Sub-Poisson dark counts from one generation centre

1. The centre and the count

A tungsten-related centre in the depleted silicon of a pixel is modelled here as a defect with two charge states. The occupied state holds one electron more than the empty state. Two steps change the state:

electron emission, occupied → empty, at rate eₙ: an electron is released to the conduction band;

hole emission, empty → occupied, at rate eₚ: an electron is taken from the valence band and a hole is left there.

Both rates are positive and constant. Each is a probability per unit time that does not depend on how long the centre has been in its present state, so the wait for electron emission is exponentially distributed with mean 1/eₙ, and the wait for hole emission with mean 1/eₚ. Free carriers are taken to be swept away before the centre can capture one, so capture is absent from the model. The two steps then alternate, and one full cycle generates one electron–hole pair.

Let N(T) be the number of electrons emitted during an exposure of length T, each registered as one count. E[·] denotes the mean over repeated exposures and Var the variance. The Fano factor is

F(T) = Var N(T) / E[N(T)],

which equals 1 for a Poisson count. With the abbreviation k = eₙ + eₚ, the result to be derived is that the mean count rate is

r = eₙeₚ/k,   (1)

and that for exposures much longer than both emission times the Fano factor tends to

F∞ = (eₙ² + eₚ²)/(eₙ + eₚ)².   (2)

The bound on F∞ follows by algebra. Since 2(eₙ² + eₚ²) = (eₙ + eₚ)² + (eₙ − eₚ)²,

F∞ = ½ [1 + ((eₙ − eₚ)/(eₙ + eₚ))²].   (3)

The squared ratio lies between 0 and 1 and stays below 1 because both rates are positive. Hence ½ ≤ F∞ < 1, with F∞ = ½ when eₙ = eₚ. If one rate is made much larger than the other, F∞ tends to 1: the slow step then sets the time of each count, and a single exponential wait gives a Poisson process.

2. First derivation: correlations between pairs of emissions

This route follows the occupation of the centre in time and counts pairs of emissions. The exposure begins after the centre has reached its stationary state.

Step 1: occupation. Let P(t) be the probability that the centre is occupied at time t. Electron emission lowers P and hole emission raises it:

dP/dt = −eₙP + eₚ(1 − P) = eₚ − kP.

The solution is

P(t) = eₚ/k + [P(0) − eₚ/k] exp(−kt).   (4)

The stationary occupation is therefore eₚ/k.

Step 2: mean. An electron is emitted in a short interval dt with probability eₙP dt. In the stationary state this is (eₙeₚ/k) dt = r dt, which proves equation (1) and gives E[N(T)] = rT.

Step 3: emission rate after an emission. Suppose that an electron is emitted at time s. The centre is then empty, so the later occupation follows from equation (4) with P(0) = 0. The probability of an electron emission in an interval du at delay u, whatever happened in between, is h(u) du with

h(u) = eₙ(eₚ/k)[1 − exp(−ku)] = r[1 − exp(−ku)].   (5)

At zero delay h vanishes, because the centre must first be refilled by hole emission. As u grows, h rises to r. Each emission thus lowers the probability of another one for a time of order 1/k, and this is the source of the reduced noise.

Step 4: number of pairs. The product N(N − 1) is the number of ordered pairs of distinct emissions in the exposure. An emission at s has probability r ds, and a later one at t then has probability h(t − s) dt. Each such pair can be ordered in two ways, so

E[N(N − 1)] = 2 ∫₀ᵀ dt ∫₀ᵗ ds r h(t − s).

The integrand depends on the delay u = t − s alone, and a delay u fits into the exposure over a range T − u of starting times. Therefore

E[N(N − 1)] = 2r ∫₀ᵀ (T − u) h(u) du
= r²T² − 2r² ∫₀ᵀ (T − u) exp(−ku) du.

Integration by parts gives

∫₀ᵀ (T − u) exp(−ku) du = T/k − [1 − exp(−kT)]/k².

Step 5: variance. Since Var N = E[N(N − 1)] + E[N] − E[N]², the terms r²T² cancel, and

Var N(T) = rT − 2r² { T/k − [1 − exp(−kT)]/k² }.

Division by rT yields the Fano factor at any exposure:

F(T) = 1 − (2r/k) { 1 − [1 − exp(−kT)]/(kT) }.   (6)

Step 6: long exposure. As kT → ∞ the fraction in the braces tends to zero, and

F∞ = 1 − 2r/k = 1 − 2eₙeₚ/k² = (eₙ² + eₚ²)/k²,

which is equation (2).

Equation (6) also states how long the exposure has to be. The difference F(T) − F∞ equals (2r/k)[1 − exp(−kT)]/(kT). Because 4eₙeₚ ≤ k², the ratio r/k is at most ¼, so the difference is smaller than 1/(2kT). In the opposite limit kT → 0, expansion of the exponential to second order gives F(T) ≈ 1 − rT: a very short exposure rarely contains two emissions, and its count approaches Poisson statistics.

3. Second derivation: waiting times and a stopped sum

This route uses no equation for the occupation. It adds up the durations of cycles and asks how many fit into the exposure.

Step 1: cycles. Let a(j) be the wait for hole emission in cycle j and b(j) the following wait for electron emission. All waits are independent. The duration of a cycle is C(j) = a(j) + b(j). The variance of an exponential wait is the square of its mean, so C(j) has mean and variance

μ = 1/eₙ + 1/eₚ = k/(eₙeₚ),
σ² = 1/eₙ² + 1/eₚ².   (7)

Step 2: start of the exposure. The centre may start in either state. Put θ = 0 if it is empty at the start and θ = 1 if it is occupied. In the second case the first hole emission lies before the exposure; a wait a(1) is still drawn, and then subtracted. The electron emission number j occurs at

S(j) = C(1) + … + C(j) − θa(1).

Because exponential waits have no memory, the waits after the start are independent of θ.

Step 3: the first emission after the exposure. N is the number of times S(j) that do not exceed T. Let ν = N + 1, the index of the first emission after T. Whether ν ≥ j holds is settled by θ and the first j − 1 cycles, since for j ≥ 2 it means S(j − 1) ≤ T, and for j = 1 it is certain. The mean of ν is finite: S(j) is at least b(1) + … + b(j), so N is at most the count of a Poisson process of rate eₙ, and E[N] ≤ eₙT.

Step 4: the stopped sum. Define

D = [C(1) − μ] + … + [C(ν) − μ].

Let I(j) = 1 if ν ≥ j and I(j) = 0 otherwise. Then D is the sum over all j of I(j)[C(j) − μ]. Each I(j) is independent of C(j), so each term has mean zero. For i < j the product of terms i and j also has mean zero, because C(j) − μ is independent of all its other factors. The square of term j has mean σ² E[I(j)], and the sum of E[I(j)] over j is E[ν]. As this sum is finite, the series converges in mean square, and

E[D] = 0,   E[D²] = σ² E[ν].   (8)

These are Wald's identities for the present sum.

Step 5: balance of time. Let R = S(ν) − T be the time from the end of the exposure to the next electron emission. The first ν cycles last T + R + θa(1) in total. They also last μν + D. With Q = R + θa(1),

μν = T + Q − D.   (9)

The term Q stays bounded in mean square as T grows. If the centre is occupied at T, then R is one wait for electron emission; if it is empty, R is a wait for hole emission plus a wait for electron emission. In both cases the mean of R² is at most E[C²] = σ² + μ². Since (x + y)² ≤ 2x² + 2y² and E[a²] = 2/eₚ²,

E[Q²] ≤ B, where B = 2(σ² + μ²) + 4/eₚ²,

and B does not depend on T.

Step 6: mean. The mean of equation (9) is μE[ν] = T + E[Q]. Division by T and T → ∞ give E[N]/T → 1/μ = eₙeₚ/k, which is equation (1).

Step 7: variance. N and ν differ by the constant 1, and T is fixed, so equation (9) gives

μ² Var N = Var(Q − D) = σ² E[ν] + Var Q − 2 Cov(Q, D).

The Cauchy–Schwarz inequality bounds the size of the covariance by √(Bσ²E[ν]), which grows as √T. Divided by T, the last two terms vanish as T → ∞. What remains is

Var N / T → σ²/μ³.

Dividing by E[N]/T → 1/μ,

F∞ = σ²/μ².   (10)

Insertion of equation (7) gives

F∞ = [(eₙ² + eₚ²)/(eₙeₚ)²] · [(eₙeₚ)²/k²] = (eₙ² + eₚ²)/(eₙ + eₚ)²,

in agreement with equation (2).

Equation (10) shows where the value ½ comes from. If a cycle consisted of m independent exponential steps of equal mean τ, its mean would be mτ and its variance mτ², so F∞ would be 1/m. The generation centre has m = 2.

4. What each route assumes

Both routes take one centre with two charge states, constant emission rates, no capture, and one count per emitted electron. Without capture, two successive electron emissions have exactly one hole emission between them. Counting holes in place of electrons would therefore change N by at most 1. This shifts the mean by at most 1 and the variance by an amount that grows no faster than √T, so F∞ stays the same.

The first route assumes in addition:

– The centre is stationary at the start of the exposure. This enters where the first emission of a pair is given the constant rate r.

– The future depends on the past through the present charge state alone. This enters in the equation for P and in equation (5), where an emission resets the centre to the empty state.

In return it gives F(T) at every exposure length, through equation (6).

The second route assumes in addition:

– The waits are independent of one another and of the starting state. The start need not be stationary.

– The cycle duration has a finite variance, the mean number of cycles in an exposure is finite, and Q stays bounded in mean square. For exponential waits these properties were derived above.

– The exposure tends to infinity. Equation (10) gives no Fano factor at finite T.

The exponential law enters the second route through the values in equation (7), the bounds, and the independence of the start. If the waits follow other laws but the listed properties hold, steps 4 to 7 remain valid and F∞ = σ²/μ² still follows. Equation (2) then has to be replaced by the ratio formed with the new mean and variance.

5. A long exposure in numbers

Take a model centre with assumed rates eₙ = 40 s⁻¹ and eₚ = 10 s⁻¹. The mean emission times are 25 ms and 100 ms. An exposure of 20 s has kT = 1000, so it is long in the sense of section 2.

Equation (1) gives r = 8 s⁻¹, which corresponds to a mean dark current of 1.28 × 10⁻¹⁸ A. The mean count in the exposure is 160. Equation (2) gives F∞ = 0.680, while equation (6) gives F(T) = 0.68032 at this exposure. The standard deviation is 10.4 counts, compared with 12.6 counts for a Poisson process of the same mean. If the exposure is cut to 20 ms, equation (6) gives F = 0.882: the count is then closer to Poisson statistics.

Every curve falls from near 1 at short exposures to a plateau at F∞, and the plateau is lowest, at ½, when the two rates are equal. The curves show F(T) from equation (6) against the exposure length, with eₙ held at 40 s⁻¹ and eₚ set to 2, 10 and 40 s⁻¹.

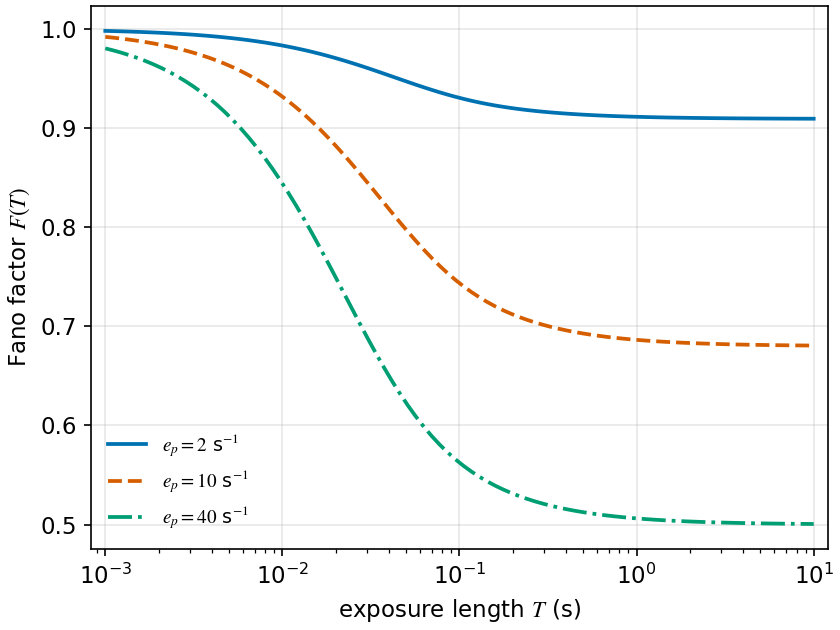

6. Lost counts and a background

Suppose that each emitted electron is registered with probability η, independently of the others. Given N emissions, the registered number M is binomial, with mean ηN and variance η(1 − η)N. Averaging over N gives

E[M] = ηE[N],   Var M = η² Var N + η(1 − η)E[N].

The Fano factor of the registered counts is therefore 1 − η(1 − F). Now add an independent Poisson background of rate b. Means and variances add, and for a long exposure

F_tot = 1 − η(1 − F∞) · ηr/(ηr + b).   (11)

Both lost counts and background move the Fano factor towards 1. For the model centre above, with assumed values η = 0.8 and b = 4 s⁻¹, the total Fano factor is 0.842.

7. The two rates from mean and noise

With every electron registered and no background, a long exposure determines both emission rates up to their order. From F∞ = 1 − 2r/k,

k = 2r/(1 − F∞).

Equation (3) gives |eₙ − eₚ| = k√(2F∞ − 1). The two rates are therefore

(k/2)[1 + √(2F∞ − 1)] and (k/2)[1 − √(2F∞ − 1)].   (12)

Suppose that the readings are r = 5 s⁻¹ and F∞ = 0.58. Then k = 23.8 s⁻¹, and the rates are 16.7 s⁻¹ and 7.14 s⁻¹. Equations (1) and (2) do not change when eₙ and eₚ are exchanged, so these two readings do not tell which rate belongs to electron emission.